# Appendix A. Dilute solubility of arsenic in an indium melt: a worked problem

## A.1 Statement

A source boat holds $m_\mathrm{In}$ = 50 g of liquid indium at $T$ = 800 K. The melt takes up arsenic from a vapour until it is in equilibrium with solid InAs. The atom fraction of arsenic in the melt is $x$, and its value at saturation on the indium-rich side is the solubility $x_\mathrm{V}$. The In–As system is represented, at fixed pressure, by a model with three premises.

1. The melt is a regular solution of In and As atoms. Its Gibbs energy per mole of atoms is
$$
g=(1-x)\mu^\circ_\mathrm{In}+x\mu^\circ_\mathrm{As}+RT\left[x\ln x+(1-x)\ln(1-x)\right]+Wx(1-x). \tag{A1}
$$
Here $\mu^\circ_\mathrm{In}$ and $\mu^\circ_\mathrm{As}$ are the chemical potentials of the pure liquids, stable or metastable, at the same temperature and pressure. The interaction parameter $W$ is independent of temperature and composition, and $W<0$ means that mixing releases heat.

2. The one solid phase considered is the stoichiometric compound. It melts at $T_m$ to a liquid with $x=1/2$. Its entropy of fusion $S$ is counted per mole of formula units, that is, per two moles of atoms, so its heat of fusion is $\Delta H_f=ST_m$.

3. The solid and the liquid with $x=1/2$, supercooled below $T_m$, have equal heat capacities per formula unit.

The values of $T_m$, $S$ and $W$ in the table are assumed round parameters. All numerical results below belong to the model that they define.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Melting temperature | $T_m$ | 1200 K | assumed |
| Entropy of fusion | $S$ | 60 J/(mol K) | assumed |
| Interaction parameter | $W$ | −20 kJ/mol | assumed |
| Atomic mass of In | | 114.82 amu | given |
| Atomic mass of As | | 74.92 amu | given |
| Gas constant | $R$ | 8.314 J/(mol K) | constant |

**(a)** Derive the equation of the liquidus, which relates $x_\mathrm{V}$ to $T$.

**(b)** Find its dilute limit and the apparent heat of solution in that limit, and evaluate both at 800 K.

**(c)** Solve the full liquidus equation and find the error of the dilute law at this temperature.

**(d)** Find the apparent heat of solution from the slope of the full liquidus. Compare both descriptions at 600, 700, 800 and 900 K.

**(e)** Find the mass of arsenic that saturates the charge at 800 K, and the mass of compound that separates when the saturated melt is cooled to equilibrium at 700 K without further exchange with the vapour.

## A.2 The liquidus (a)

A melt containing amounts $n_\mathrm{In}$ and $n_\mathrm{As}$ has the Gibbs energy $(n_\mathrm{In}+n_\mathrm{As})\,g(x)$. Differentiation with respect to each amount gives $\mu_\mathrm{In}=g-xg'$ and $\mu_\mathrm{As}=g+(1-x)g'$, where a prime denotes $\partial/\partial x$. With Eq. (A1),

$$
\begin{aligned}
\mu_\mathrm{In}&=\mu^\circ_\mathrm{In}+RT\ln(1-x)+Wx^2,\\
\mu_\mathrm{As}&=\mu^\circ_\mathrm{As}+RT\ln x+W(1-x)^2.
\end{aligned} \tag{A2}
$$

The last terms define the activity coefficients, $RT\ln\gamma_\mathrm{In}=Wx^2$ and $RT\ln\gamma_\mathrm{As}=W(1-x)^2$.

Let $G_s$ be the Gibbs energy of one mole of the solid compound. Dissolving that mole in a large quantity of melt of composition $x$ changes the Gibbs energy by

$$
\Delta G(x,T)=\mu_\mathrm{In}(x)+\mu_\mathrm{As}(x)-G_s. \tag{A3}
$$

At $x=1/2$ this process is the fusion of the compound. By premise 3 the enthalpy and entropy of fusion do not depend on temperature, so they keep the values $ST_m$ and $S$ that they have at the melting point. Hence $\Delta G(1/2,T)=S(T_m-T)$, and Eqs. (A2) and (A3) give

$$
\mu^\circ_\mathrm{In}+\mu^\circ_\mathrm{As}-G_s=S(T_m-T)+RT\ln 4-\frac{W}{2}. \tag{A4}
$$

This relation removes the Gibbs energies of the pure liquids and of the solid from Eq. (A3). With the identity $x^2+(1-x)^2-\tfrac12=2(x-\tfrac12)^2$, the result is

$$
\Delta G(x,T)=S(T_m-T)+RT\ln\left[4x(1-x)\right]+2W\left(x-\tfrac12\right)^2. \tag{A5}
$$

The melt is saturated when $\Delta G=0$. The liquidus is therefore

$$
\ln\left[4x_\mathrm{V}(1-x_\mathrm{V})\right]=-\frac{S(T_m-T)}{RT}-\frac{2W}{RT}\left(x_\mathrm{V}-\tfrac12\right)^2. \tag{A6}
$$

To count its solutions, differentiate Eq. (A5):

$$
\frac{\partial\,\Delta G}{\partial x}=(1-2x)\,g'',\qquad g''=\frac{RT}{x(1-x)}-2W.
$$

Since $x(1-x)\le 1/4$, the curvature $g''$ is positive at every composition when $W<2RT$, a condition that the assumed negative $W$ satisfies. The melt then does not separate into two liquids. For $T<T_m$, $\Delta G$ rises monotonically from $-\infty$ at $x\to0$ to the positive value $S(T_m-T)$ at $x=1/2$, so Eq. (A6) has one root on the indium-rich side. On that side a melt with $x<x_\mathrm{V}$ dissolves the compound, and a melt with $x>x_\mathrm{V}$ is supersaturated.

## A.3 The dilute limit (b)

Introduce the pure numbers

$$
w=\frac{W}{RT},\qquad y=x_\mathrm{V}(1-x_\mathrm{V}).
$$

Because $(x_\mathrm{V}-\tfrac12)^2=\tfrac14-y$, the last term of Eq. (A6) equals $-w/2+2wy$. Taking the exponential and collecting the factors that do not depend on composition into $x_0$ gives

$$
x_\mathrm{V}(1-x_\mathrm{V})=x_0\,e^{2wy}, \tag{A7}
$$

$$
\boxed{\,x_0=\frac14\exp\left(\frac{S}{R}\right)\exp\left[-\frac{ST_m+W/2}{RT}\right]\,} \tag{A8}
$$

The factors $1-x_\mathrm{V}$ and $e^{2wy}$ both approach unity when

$$
x_\mathrm{V}\ll1\qquad\text{and}\qquad 2|w|\,x_\mathrm{V}\ll1. \tag{A9}
$$

Under premises 1 to 3 and these two conditions, $x_\mathrm{V}\simeq x_0$, and Eq. (A8) is the dilute solubility law.

Define the apparent heat of solution as $Q=-R\,\mathrm{d}\ln x_\mathrm{V}/\mathrm{d}(1/T)$. According to Eq. (A8), $\ln x_0$ is linear in $1/T$, so in the dilute limit $Q$ takes the constant value

$$
Q_0=ST_m+\frac{W}{2}=\Delta H_f+\frac{W}{2}. \tag{A10}
$$

This is the enthalpy absorbed when one mole of compound dissolves at infinite dilution. The Gibbs–Helmholtz relation, applied to Eq. (A5) at fixed $x$, gives

$$
\Delta H(x)=\Delta G-T\frac{\partial\,\Delta G}{\partial T}=Q_0-2Wx(1-x), \tag{A11}
$$

which tends to $Q_0$ as $x\to0$.

The term $W/2$ can be traced by dissolving the compound in three steps. Melting one mole takes $\Delta H_f$ and yields two moles of atoms, each with the heat of mixing $W/4$. Separating this liquid into the pure liquid elements takes $-W/2$. Adding both elements to a large quantity of indium takes nothing for the indium and $W$ for the arsenic, by Eq. (A2) at $x\to0$. The sum is $\Delta H_f-W/2+W=\Delta H_f+W/2$.

With the data of the problem, the energies are:

- $\Delta H_f$ = 60 J/(mol K) × 1200 K = 72 kJ/mol;
- $Q_0$ = 72 kJ/mol + (−10 kJ/mol) = **62 kJ/mol**;
- $RT$ = 8.314 J/(mol K) × 800 K = 6.652 kJ/mol.

The units cancel in both exponents of Eq. (A8), leaving $S/R$ = 7.216 and $Q_0/RT$ = 9.321. The prefactor is $\tfrac14e^{S/R}$ = 340.4 and the Boltzmann factor is $e^{-Q_0/RT}$ = 8.951 × 10⁻⁵. Their product is

$x_0$ = 0.0305, or **3.05 at. %** arsenic.

An ideal melt ($W=0$) with the same $S$ and $T_m$ would have $x_0$ = 0.678 at. %. The negative $W$ lowers the heat of solution below the heat of fusion and raises the dilute solubility by the factor $e^{-w/2}$ = 4.50.

## A.4 The full solution (c)

At 800 K the reduced interaction parameter is $w$ = −3.007. With $x_0$ as an estimate of the solubility, the second quantity in Eq. (A9) is $2|w|x_0$ = 0.183. It exceeds $x_0$ itself, so the second condition is the more restrictive one here.

The leading correction follows from the logarithm of Eq. (A7):

$$
\ln\frac{x_\mathrm{V}}{x_0}=2w\,x_\mathrm{V}(1-x_\mathrm{V})-\ln(1-x_\mathrm{V})=(1+2w)\,x_\mathrm{V}+O(x_\mathrm{V}^2).
$$

To first order $x_\mathrm{V}$ may be replaced by $x_0$ on the right, so that at fixed $w$

$$
x_\mathrm{V}=x_0\left[1+(1+2w)\,x_0+O(x_0^2)\right]. \tag{A12}
$$

The correction $(1+2w)x_0$ is −0.153, and the corrected estimate is 2.58 at. %.

Equation (A7) can also be solved in closed form. Multiplying $y=x_0e^{2wy}$ by $-2w\,e^{-2wy}$ and writing $u=-2wy$ turns it into $ue^u=-2wx_0$. For $W<0$ the right side is positive, and the real solution is $u=\mathcal{L}(-2wx_0)$, where $\mathcal{L}$ is the principal branch of the Lambert function. The indium-rich root of $x_\mathrm{V}(1-x_\mathrm{V})=y$ then gives

$$
y=\frac{\mathcal{L}(-2wx_0)}{-2w},\qquad x_\mathrm{V}=\frac{1-\sqrt{1-4y}}{2}. \tag{A13}
$$

Numerically, $-2wx_0$ = 0.1832, $u$ = 0.1567 and $y$ = 0.02605, so that

$x_\mathrm{V}$ = 0.0268, or **2.68 at. %** arsenic.

The dilute law overestimates the solubility of the model at 800 K by 13.8 %.

Equation (A7) splits the ratio $x_\mathrm{V}/x_0$ into two factors. The factor $1/(1-x_\mathrm{V})$ = 1.028 comes from the dilution of the indium and raises the solubility. The factor $e^{2wy}$ = 0.855 comes from the product $\gamma_\mathrm{In}\gamma_\mathrm{As}=e^{w(1-2y)}$. For $W<0$ this product grows as arsenic is added to the indium-rich melt, so saturation is reached with less arsenic. The second factor outweighs the first, and together they give $x_\mathrm{V}/x_0$ = 0.879.

## A.5 The slope of the full liquidus (d)

Write Eq. (A7) as $\ln y=\ln x_0+2Wy/(RT)$ and differentiate with respect to $1/T$, remembering that $y$ depends on temperature:

$$
(1-2wy)\,\frac{\mathrm{d}\ln y}{\mathrm{d}(1/T)}=-\frac{Q_0-2Wy}{R}.
$$

From the definition of $y$, $\mathrm{d}\ln y=[(1-2x_\mathrm{V})/(1-x_\mathrm{V})]\,\mathrm{d}\ln x_\mathrm{V}$. The apparent heat of solution is therefore

$$
Q=(Q_0-2Wy)\,\frac{1-x_\mathrm{V}}{(1-2x_\mathrm{V})(1-2wy)}. \tag{A14}
$$

The first factor is the enthalpy of solution in the saturated melt, $\Delta H(x_\mathrm{V})$ of Eq. (A11). The second is the inverse of $\partial(\Delta G/RT)/\partial\ln x$ at saturation, and it tends to unity under the conditions (A9). Thus $Q\to Q_0$ in the dilute limit.

At 800 K the first factor is 63.0 kJ/mol and the second is 0.889, which gives $Q$ = **56.0 kJ/mol**. Equations (A8), (A13) and (A14) give the following values at the four temperatures.

| $T$ (K) | $x_0$ (at. %) | $x_\mathrm{V}$ (at. %) | $x_0/x_\mathrm{V}-1$ (%) | $Q$ (kJ/mol) |
|---|---|---|---|---|
| 600 | 0.136 | 0.135 | 0.950 | 61.5 |
| 700 | 0.805 | 0.769 | 4.58 | 59.7 |
| 800 | 3.05 | 2.68 | 13.8 | 56.0 |
| 900 | 8.58 | 6.61 | 29.9 | 52.2 |

From the highest temperature in the table to the lowest, the error of the dilute law shrinks and $Q$ rises towards $Q_0$ = 62 kJ/mol.

The full liquidus merges with the straight line of the dilute law at low temperature and bends below it at high temperature, as the plot of the solubility on a logarithmic scale against $1/T$ shows for $T_m$ = 1200 K, $S$ = 60 J/(mol K) and $W$ = −20 kJ/mol. The slope of $\ln x_0$ is $-Q_0/R$ throughout, whereas that of $\ln x_\mathrm{V}$ is $-Q/R$, so the flattening of the full curve at the hot end of this range is the fall of $Q$ found in the table.

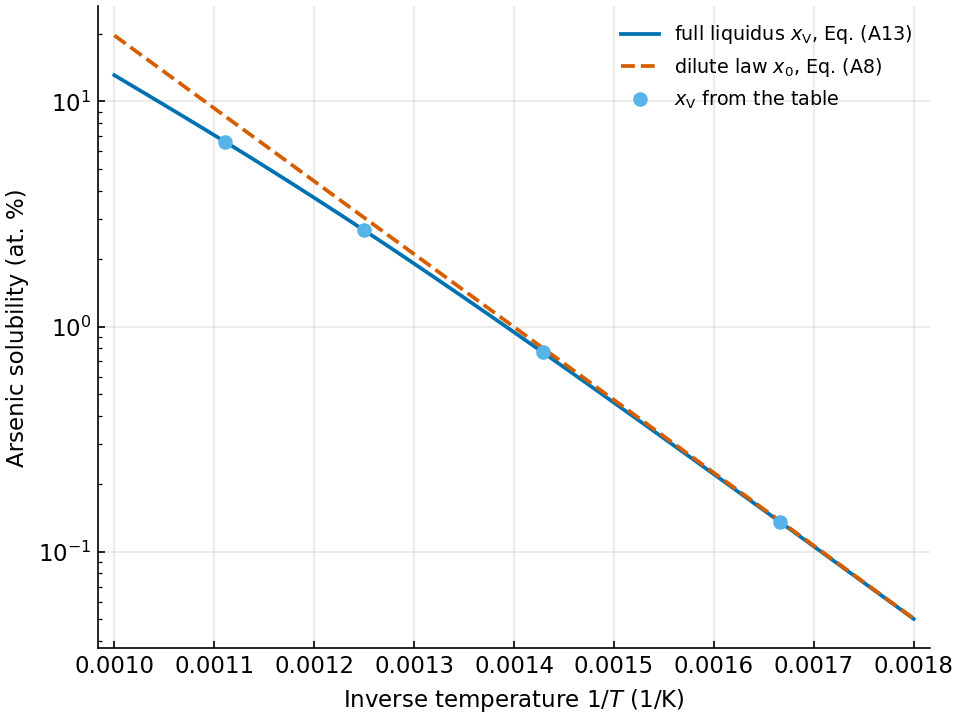

The difference between $Q$ and $Q_0$ enters doubled when Eq. (A10) is used to infer the interaction parameter from a slope. Identifying the slope at 800 K with $Q_0$ would give $2(Q-\Delta H_f)$ = −31.9 kJ/mol, larger in magnitude than the value $W$ = −20 kJ/mol from which the liquidus was built. The same procedure at 600 K gives −21.1 kJ/mol, which is closer to $W$.

## A.6 Arsenic uptake and precipitation (e)

The given atomic masses correspond to the molar masses $M_\mathrm{In}$ = 114.82 g/mol and $M_\mathrm{As}$ = 74.92 g/mol. The charge contains $n_\mathrm{In}=m_\mathrm{In}/M_\mathrm{In}$ = 0.435 mol of indium, all of which is taken to remain in the boat.

At saturation the ratio of arsenic to indium atoms in the melt is $r=x_\mathrm{V}/(1-x_\mathrm{V})$. At 800 K the full solution gives $r_1$ = 0.02750. The melt has then absorbed $n_\mathrm{As}=r_1n_\mathrm{In}$ = 0.0120 mol of arsenic atoms, with the mass

$m_\mathrm{As}$ = 0.0120 mol × 74.92 g/mol = **0.897 g**.

With $x_0$ in place of $x_\mathrm{V}$ the result would be 1.03 g.

At 700 K the saturation ratio is $r_2$ = 0.007753. Each mole of compound that separates removes one mole of each element from the melt, so the amount $n_s$ of solid obeys

$$
\frac{r_1n_\mathrm{In}-n_s}{n_\mathrm{In}-n_s}=r_2,\qquad\text{or}\qquad n_s=n_\mathrm{In}\,\frac{r_1-r_2}{1-r_2}. \tag{A15}
$$

This gives $n_s$ = 0.00867 mol. With the molar mass $M_\mathrm{In}+M_\mathrm{As}$ = 189.74 g/mol, the mass of compound formed on cooling is **1.64 g**. It holds 72.4 % of the arsenic that was dissolved at 800 K, and the remainder stays in a melt with 0.769 at. % arsenic.